\section*{Bulk modulus of a diamond lattice from a Stillinger--Weber type potential}

\subsection*{The premises}

\textbf{Student.} A Stillinger--Weber potential has a pair term $\varphi$ and a three-body term. Yet the bulk modulus of the diamond lattice is supposed to be $\sqrt3\,\varphi''(r_0)/(12r_0)$, with $r_0$ the bond length, and the three-body term is nowhere in it. What has to be assumed for half of the potential to drop out?

\textbf{Lecturer.} Four things. First, the crystal is static and classical, with neither thermal nor zero-point motion. Its pressure and bulk modulus then follow from the potential energy $U$ and the volume $V$:
\begin{equation}
P=-\frac{dU}{dV},\qquad B=-V\frac{dP}{dV}.
\label{eq:def}
\end{equation}
Second, the crystal is perfect and periodic, with the zinc-blende structure. I shall call its two kinds of atom Ga and As; the diamond lattice is the case in which they are alike. Third, the energy has the form
\begin{equation}
U=\sum_{i<j}\varphi(r_{ij})
+\Lambda\sum_i\sum_{\substack{j<k\\ j,k\ne i}} g(r_{ij})\,g(r_{ik})
\left(\cos\theta_{jik}+\tfrac13\right)^2 .
\label{eq:U}
\end{equation}
Here $r_{ij}$ is the distance between atoms $i$ and $j$, $\theta_{jik}$ is the angle at atom $i$ between the directions to $j$ and $k$, and $\Lambda>0$ is an energy. The functions $\varphi$ and $g$ are smooth, and $\varphi$ takes its lowest value at $r_0$, with $\varphi'(r_0)=0$ and $\varphi''(r_0)>0$. Each pair is counted once, so $\varphi$ is the energy of a whole bond. Fourth, $\varphi$ and $g$ vanish at and beyond a cutoff $r_c$ that satisfies
\begin{equation}
r_0<r_c<\sqrt{8/3}\;r_0 .
\label{eq:cut}
\end{equation}

\textbf{Student.} I have two objections already. You defined $r_0$ as the minimum of a function, and that does not make it the bond length of a crystal. And a compound has Ga--Ga, Ga--As and As--As pairs, while you wrote a single $\varphi$.

\textbf{Lecturer.} We shall derive that $r_0$ is the bond length at zero pressure; until then I call the bond length $r$ and leave it free. The single pair function is justified by the cutoff, as the geometry will show.

\subsection*{Geometry and counting}

\textbf{Lecturer.} Let $a$ be the edge of the cubic cell. Put the Ga atoms on the face-centred cubic lattice with primitive vectors $\frac a2(0,1,1)$, $\frac a2(1,0,1)$ and $\frac a2(1,1,0)$, and put the As atoms on the same lattice shifted by $\frac a4(1,1,1)$. That shift, and the three vectors obtained by subtracting a primitive vector from it, lead from a Ga atom to its four nearest neighbours. They are $r\,\mathbf n_j$, with $r=\sqrt3\,a/4$ and
\begin{equation}
\begin{aligned}
\mathbf n_1&=\tfrac1{\sqrt3}(1,1,1), & \mathbf n_2&=\tfrac1{\sqrt3}(1,-1,-1),\\
\mathbf n_3&=\tfrac1{\sqrt3}(-1,1,-1), & \mathbf n_4&=\tfrac1{\sqrt3}(-1,-1,1).
\end{aligned}
\label{eq:n}
\end{equation}
Seen from an As atom, the four bonds are $-r\,\mathbf n_j$. From the components you can read off, for any vector $\mathbf u$,
\begin{equation}
\mathbf n_j\cdot\mathbf n_k=-\tfrac13\quad(j\ne k),\qquad
\sum_j\mathbf n_j=0,\qquad
\sum_j(\mathbf n_j\cdot\mathbf u)^2=\tfrac43u^2 .
\label{eq:ident}
\end{equation}
In the last sum the mixed products such as $u_xu_y$ cancel, and each squared component appears four times with weight $1/3$. The first relation says that all bond angles have the tetrahedral value, $\cos\theta=-1/3$.

The primitive cell holds one Ga and one As atom. Its volume is the determinant of the primitive vectors,
\begin{equation}
\Omega=\frac{a^3}{4}=\frac14\left(\frac{4r}{\sqrt3}\right)^3=\frac{16\,r^3}{3\sqrt3}.
\label{eq:vol}
\end{equation}

\textbf{Student.} But the sums in \eqref{eq:U} run over all atoms. A second neighbour would bring in new distances, and angles that are not tetrahedral.

\textbf{Lecturer.} It would if it lay inside the cutoff. The shortest distance between like atoms is the length of a primitive vector, $a/\sqrt2=\sqrt{8/3}\,r$. Every Ga--As vector is $a/4$ times a triple of odd integers, so beyond the first shell its length is at least $\sqrt{11}\,a/4=\sqrt{11/3}\,r$, which is longer still. Hence the four nearest neighbours, and no other atoms, lie inside the cutoff when
\begin{equation}
\sqrt{3/8}\;r_c<r<r_c .
\label{eq:window}
\end{equation}
By \eqref{eq:cut}, $r_0$ is an interior point of this window, so we may differentiate there without any pair crossing the cutoff. Within the window every interacting pair is a Ga--As pair, and one function $\varphi$ suffices.

Now count the terms per primitive cell. Each bond has one Ga end, and the cell has one Ga atom, so there are four bonds. Each atom is the vertex of $\binom42=6$ angles, and the cell has two atoms, so there are twelve angles.

\subsection*{Why the three-body term drops out}

\textbf{Lecturer.} Dilate the crystal uniformly. All interatomic vectors are multiplied by one factor, which cancels from every cosine. The energy per cell is therefore
\begin{equation}
E(r)=4\varphi(r)+12\Lambda\,g(r)^2\left(-\tfrac13+\tfrac13\right)^2=4\varphi(r).
\label{eq:E}
\end{equation}

\textbf{Student.} That is too quick. A modulus is a second derivative. A spring at its rest length has zero energy too, and it still has a stiffness. Why should the three-body term have no curvature just because its value is zero?

\textbf{Lecturer.} It does have curvature with respect to the angle. But a derivative with respect to volume is taken along the dilation, and along that path the angle stays fixed. The term is zero for every $r$ in the window \eqref{eq:window}, and a function that vanishes on an interval has vanishing derivatives there. If you prefer the product rule, the derivatives act on $g(r)^2$, and each resulting term still carries the factor $(\cos\theta+1/3)^2=0$.

\textbf{Student.} Then you have not used the square. Any angular function with a zero at the tetrahedral angle would give \eqref{eq:E}.

\textbf{Lecturer.} Correct: that step uses the zero. If the angular function had a value $h_0\ne0$ there, the twelve angles would give $E=4[\varphi+3\Lambda h_0g^2]$, and the bracket would take the place of $\varphi$ in the energy--volume relation.

The square supplies the sign. With $\Lambda>0$ and four neighbours per atom at distances close to $r_0$, the products $g(r_{ij})g(r_{ik})$ are positive provided $g(r_0)\ne0$, which I add to the third premise. Every three-body term is then non-negative, and every bond has an energy of at least $\varphi(r_0)$. So no small displacement of the atoms, whatever its pattern, can bring the energy below $4\varphi(r_0)$ per cell. The perfect crystal with $r=r_0$ attains that bound, and we are expanding about a minimum.

\subsection*{Do the atoms follow the dilation?}

\textbf{Student.} You still forced every atom to follow the dilation. In a molecular dynamics cell under pressure, the atoms are free to move and the cell may change its shape. If either relaxes, the crystal will be softer than you claim.

\textbf{Lecturer.} Take the shape first. The dilated crystal is invariant under twofold rotations about the cube axes through an atom, and under threefold rotations about a bond. Its stress tensor must share that invariance. The twofold rotations reverse the signs of the off-diagonal components, which are therefore zero. The threefold rotations permute the diagonal components, which are therefore equal. The stress is a pure pressure, and a hydrostatic load is balanced with no change of shape.

For the atoms inside the cell, shift the whole As sublattice by $\mathbf u$ relative to the Ga sublattice at fixed cell vectors. The bonds from a Ga atom become $\mathbf d_j=r\,\mathbf n_j+\mathbf u$. Expanding the square root in their lengths gives
\begin{equation}
|\mathbf d_j|=r+\mathbf n_j\cdot\mathbf u
+\frac{u^2-(\mathbf n_j\cdot\mathbf u)^2}{2r}+O(u^3).
\label{eq:len}
\end{equation}
Insert this in the Taylor series of $\varphi$ and sum over the four bonds with \eqref{eq:ident}. The linear terms cancel because the $\mathbf n_j$ sum to zero, and what remains is
\begin{equation}
\begin{aligned}
\sum_j\varphi(|\mathbf d_j|)
&=4\varphi+\frac{\varphi'}{2r}\left(4-\tfrac43\right)u^2
+\frac{\varphi''}{2}\cdot\tfrac43u^2+O(u^3)\\
&=4\varphi+\left(\frac{4\varphi'}{3r}+\frac{2\varphi''}{3}\right)u^2+O(u^3),
\end{aligned}
\label{eq:pairshift}
\end{equation}
with $\varphi$ and its derivatives taken at $r$.

\textbf{Student.} This time the angles do change, so you cannot discard the three-body term.

\textbf{Lecturer.} I shall keep it. To first order the direction of bond $j$ changes by the part of $\mathbf u/r$ perpendicular to it, which is $[\mathbf u-\mathbf n_j(\mathbf n_j\cdot\mathbf u)]/r$. The scalar product of this change with $\mathbf n_k$ is $(\mathbf n_k+\frac13\mathbf n_j)\cdot\mathbf u/r$. Add the same expression with $j$ and $k$ exchanged, and the angle between bonds $j$ and $k$ obeys
\begin{equation}
\cos\theta_{jk}+\tfrac13=\frac{4}{3r}\,(\mathbf n_j+\mathbf n_k)\cdot\mathbf u+O(u^2).
\label{eq:cos}
\end{equation}
By \eqref{eq:n}, the six vectors $\mathbf n_j+\mathbf n_k$ have length $2/\sqrt3$ and point along the positive and negative cube axes. The squares of their scalar products with $\mathbf u$ thus add up to $8u^2/3$. At an As atom all four bond vectors are reversed, which leaves the cosines the same and doubles the sum. Since the squared bracket is already of second order, we may take $g$ at the unshifted length. The three-body energy per cell is
\begin{equation}
2\Lambda g(r)^2\cdot\frac{16}{9r^2}\cdot\frac83u^2+O(u^3)
=\frac{256}{27}\,\frac{\Lambda g(r)^2}{r^2}\,u^2+O(u^3).
\label{eq:threeshift}
\end{equation}
Adding \eqref{eq:pairshift} and \eqref{eq:threeshift} gives
\begin{equation}
E(r,\mathbf u)=4\varphi(r)+\tfrac12K(r)\,u^2+O(u^3),
\label{eq:Eu}
\end{equation}
with the stiffness
\begin{equation}
K(r)=\frac43\varphi''(r)+\frac{8\varphi'(r)}{3r}
+\frac{512}{27}\,\frac{\Lambda g(r)^2}{r^2}.
\label{eq:K}
\end{equation}

\textbf{Student.} So the three-body term is in the stiffness after all. Why does it not reach the bulk modulus through a relaxation of $\mathbf u$?

\textbf{Lecturer.} Because nothing drives that relaxation. Equation \eqref{eq:Eu} has no term linear in $\mathbf u$ at any $r$ in the window. The net force on each sublattice is zero, and since all atoms of a sublattice are equivalent by translation, the force on each atom is zero. At $r_0$ the middle term of \eqref{eq:K} vanishes and the other two are positive, so $K>0$ there and, by continuity, in a neighbourhood. In that neighbourhood $\mathbf u=0$ remains a minimum as the volume changes, and the relaxed energy is \eqref{eq:E}.

\subsection*{From energy to modulus}

\textbf{Lecturer.} For a crystal of $N$ cells, $U=NE$ and $V=N\Omega$, so $N$ cancels from \eqref{eq:def}. Because $\Omega$ is proportional to $r^3$,
\begin{equation}
\frac{d}{d\Omega}=\frac{r}{3\Omega}\,\frac{d}{dr}.
\label{eq:chain}
\end{equation}
Apply this to \eqref{eq:E} and use the volume \eqref{eq:vol}:
\begin{equation}
P(r)=-\frac{r}{3\Omega}\cdot4\varphi'(r)
=-\frac{\sqrt3}{4}\,\frac{\varphi'(r)}{r^2}.
\label{eq:P}
\end{equation}
The pressure vanishes at $r=r_0$, which answers your first objection: the minimum of the pair term is the bond length of the unloaded crystal. For a slightly shorter bond, $\varphi'<0$ and the pressure is positive.

Apply \eqref{eq:chain} once more, now to the pressure:
\begin{equation}
B(r)=-\frac r3\,\frac{dP}{dr}
=\frac{\sqrt3}{12}\left[\frac{\varphi''(r)}{r}-\frac{2\varphi'(r)}{r^2}\right]
=\frac{\sqrt3\,\varphi''(r)}{12\,r}+\frac23P(r).
\label{eq:Br}
\end{equation}
This is the modulus along the uniform dilation throughout the window \eqref{eq:window}. At zero pressure the last term is absent, and
\begin{equation}
\boxed{\,B=\frac{\sqrt3\,\varphi''(r_0)}{12\,r_0}\,}
\label{eq:B}
\end{equation}
holds for the static, perfect crystal with the energy \eqref{eq:U} and the cutoff \eqref{eq:cut}.

\textbf{Student.} I distrust the twelve. Each atom has four bonds, so I would have written $4\varphi$ per atom and found twice your answer.

\textbf{Lecturer.} You would have counted each bond at both of its ends. The energy per atom is $2\varphi$ and the volume per atom is $\Omega/2$, which is the same energy density as before. Check the factor by a route that avoids the pressure. Stretch each bond to $r_0(1+\eta)$, with $\eta$ small, and compare the energy stored in the bonds with the elastic energy.

\textbf{Student.} Each of the four bonds stores $\frac12\varphi''(r_0)\,r_0^2\eta^2$. The relative change of volume is $3\eta$ to first order, so a cell of unloaded volume $\Omega_0$ stores $\frac12B\,\Omega_0(3\eta)^2$. Equating the two gives
\begin{equation}
B=\frac{4r_0^2\,\varphi''(r_0)}{9\,\Omega_0}
=\frac49\cdot\frac{3\sqrt3}{16}\,\frac{\varphi''(r_0)}{r_0}
=\frac{\sqrt3\,\varphi''(r_0)}{12\,r_0}.
\label{eq:check}
\end{equation}
That is the same factor. But to use it I need the curvature of an actual pair function, with the cutoff built in.

\subsection*{A pair term of Stillinger--Weber form}

\textbf{Lecturer.} Take an inverse fourth power minus a constant, multiplied by an exponential that goes smoothly to zero at the cutoff. Write $x=r/r_0$, $x_c=r_c/r_0$ and $\delta=x_c-1$, and let $s>0$ set the range of the exponential. For $x<x_c$ define
\begin{equation}
\begin{gathered}
\varphi(r)=\varepsilon\,p(x)\,w(x),\qquad g(r)=w(x),\qquad \Lambda=\lambda\varepsilon,\\
p(x)=\frac{q\,x^{-4}-q-4}{4},\qquad
w(x)=\exp\!\left(\frac s\delta-\frac{s}{x_c-x}\right),\qquad
q=\frac{s}{\delta^2},
\end{gathered}
\label{eq:model}
\end{equation}
and set $\varphi=g=0$ beyond. The energy $\varepsilon$ and the pure number $\lambda$ are positive. With primes on $p$ and $w$ denoting derivatives with respect to $x$, the values at $x=1$ are
\begin{equation}
\begin{aligned}
p&=-1, & p'&=-q, & p''&=5q,\\
w&=1, & w'&=-q, & w''&=q^2-\frac{2q}{\delta}.
\end{aligned}
\label{eq:values}
\end{equation}
Hence $\varphi(r_0)=-\varepsilon$, and the slope is proportional to $p'w+pw'=-q+q=0$. The curvature follows from $p''w+2p'w'+pw''=5q+2q^2-q^2+2q/\delta$:
\begin{equation}
\varphi''(r_0)=\frac{\kappa\,\varepsilon}{r_0^2},\qquad
\kappa=q\left(5+q+\frac2\delta\right),\qquad
B=\frac{\sqrt3\,\kappa\,\varepsilon}{12\,r_0^3}.
\label{eq:kappa}
\end{equation}

\textbf{Student.} You have shown a local minimum. Your premise was that $\varphi$ is lowest at $r_0$.

\textbf{Lecturer.} For $0<x<x_c$ the derivative is
\begin{equation}
(pw)'=-w\left[\frac{q}{x^5}+\frac{s\,p(x)}{(x_c-x)^2}\right].
\label{eq:slope}
\end{equation}
The function $p$ decreases with $x$. Where $p\ge0$, the bracket is positive. Where $p<0$, both terms in the bracket decrease with $x$, so it has at most one zero, and we have found that zero at $x=1$. Thus $\varphi$ falls all the way to $r_0$ and rises from there to zero at the cutoff. The bond has depth $\varepsilon$, and the premise is met.

\subsection*{A numerical illustration for GaAs}

\textbf{Student.} Then give me a number for GaAs. What fixes the energy scale $\varepsilon$, if we are not to put in the bulk modulus itself?

\textbf{Lecturer.} We can use the stiffness \eqref{eq:K}, which sets the frequency at which the two sublattices vibrate against each other. By \eqref{eq:Eu}, a small shift produces a force $-K\mathbf u$ on each As atom and $+K\mathbf u$ on each Ga atom. Divide each force by the mass of its atom and subtract the accelerations:
\begin{equation}
\mu\,\ddot{\mathbf u}=-K(r_0)\,\mathbf u,\qquad
\mu=\frac{m_{\mathrm{Ga}}\,m_{\mathrm{As}}}{m_{\mathrm{Ga}}+m_{\mathrm{As}}}.
\label{eq:motion}
\end{equation}
The model therefore has one zone-centre optical frequency $\omega$, the same for all three directions of $\mathbf u$. With $g(r_0)=1$ it obeys
\begin{equation}
\mu\omega^2=K(r_0)=\frac{\varepsilon}{r_0^2}\left(\frac43\kappa+\frac{512}{27}\lambda\right).
\label{eq:omega}
\end{equation}
As the calibration, I set $\omega=2\pi c\tilde\nu$, with $c$ the speed of light and $\tilde\nu$ the transverse optical wavenumber of GaAs, whose compiled value is 271 $\mathrm{cm}^{-1}$ (Han 2011). The masses are given as 69.723 amu for Ga and 74.922 amu for As. The other four parameters are assumed values of the model: a bond length $r_0$ of 0.25 nm, a reduced cutoff $x_c$ of 1.5, a range parameter $s$ of 0.6 and a three-body strength $\lambda$ of 0.5.

\textbf{Student.} The cutoff condition comes first. The upper limit on $x_c$ in \eqref{eq:cut} is $\sqrt{8/3}$, or 1.633, so it is satisfied, and the window \eqref{eq:window} runs from 0.230 nm to 0.375 nm. The shape parameters give $q=2.40$ and $\kappa=27.36$. The reduced mass is 36.11 amu, so the stiffness $\mu\omega^2$ is 156.3 N/m. Solving \eqref{eq:omega} gives a bond depth $\varepsilon$ of 1.33 eV, and \eqref{eq:kappa} then gives a curvature $\varphi''(r_0)$ of 93.0 N/m. From \eqref{eq:B},
\begin{equation}
B=53.7\ \mathrm{GPa}.
\label{eq:number}
\end{equation}

\textbf{Lecturer.} That is the bulk modulus of this model of GaAs, since it rests on the four assumed parameters. You can check it from energies alone. Evaluate \eqref{eq:U} per cell at the volumes $\Omega_0$ and $\Omega_0(1\pm\Delta)$, call the results $E_0$ and $E_\pm$, and form the central difference
\begin{equation}
B_\Delta=\frac{E_++E_--2E_0}{\Omega_0\,\Delta^2}.
\label{eq:fd}
\end{equation}
With a step $\Delta$ of 0.01 this gives 53.714 GPa, against 53.707 GPa from the formula.

\textbf{Student.} One last objection. If I change $\lambda$ and repeat the calibration, I get a different $B$. You said that the three-body term drops out.

\textbf{Lecturer.} It drops out at a fixed pair term. When you recalibrate, you change the pair term so as to keep the frequency fixed. Eliminate $\varepsilon$ between \eqref{eq:kappa} and \eqref{eq:omega}:
\begin{equation}
B=\frac{\sqrt3\,\mu\omega^2}{16\,r_0}\left(1+\frac{128\,\lambda}{9\,\kappa}\right)^{-1}.
\label{eq:calibrated}
\end{equation}
The factor after the fraction is the share of the optical stiffness that comes from stretching the bonds, here 0.794; the rest comes from bending the angles. At this frequency and this assumed bond length, the model's modulus therefore lies below 67.7 GPa for every positive $\lambda$. A shift of the sublattices changes both lengths and angles, so its stiffness contains both terms of the potential. A uniform dilation changes the lengths and preserves the angles, so its modulus is fixed by $\varphi''(r_0)$ and $r_0$.

The plot below shows $B$ against $\lambda$ for both ways of changing the three-body strength, with $r_0=0.25$ nm, $x_c=1.5$ and $s=0.6$ throughout. If I keep the pair term, with $\varepsilon=1.33$ eV, the modulus stays at 53.7 GPa; if I recalibrate $\varepsilon$ to keep $\tilde\nu$ at 271 $\mathrm{cm}^{-1}$, it falls from the bound of 67.7 GPa as $\lambda$ grows. The two curves cross at $\lambda=0.5$, the value used in our calibration.

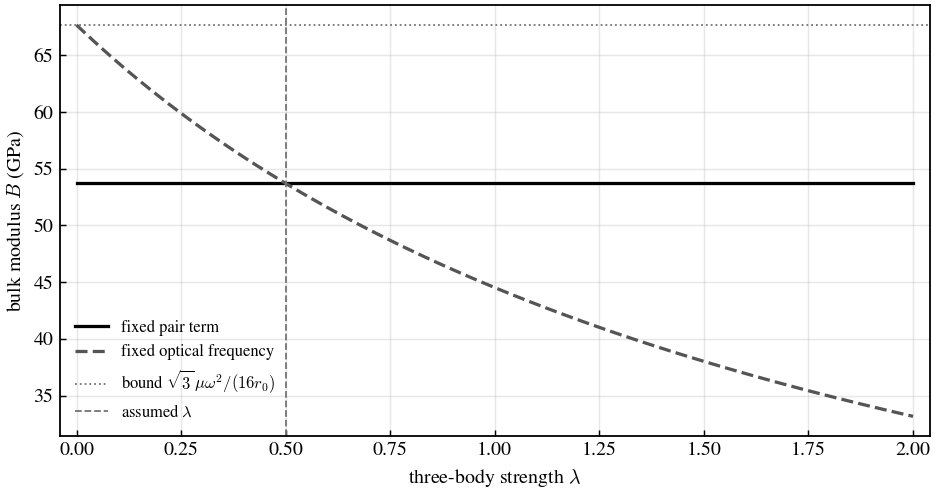

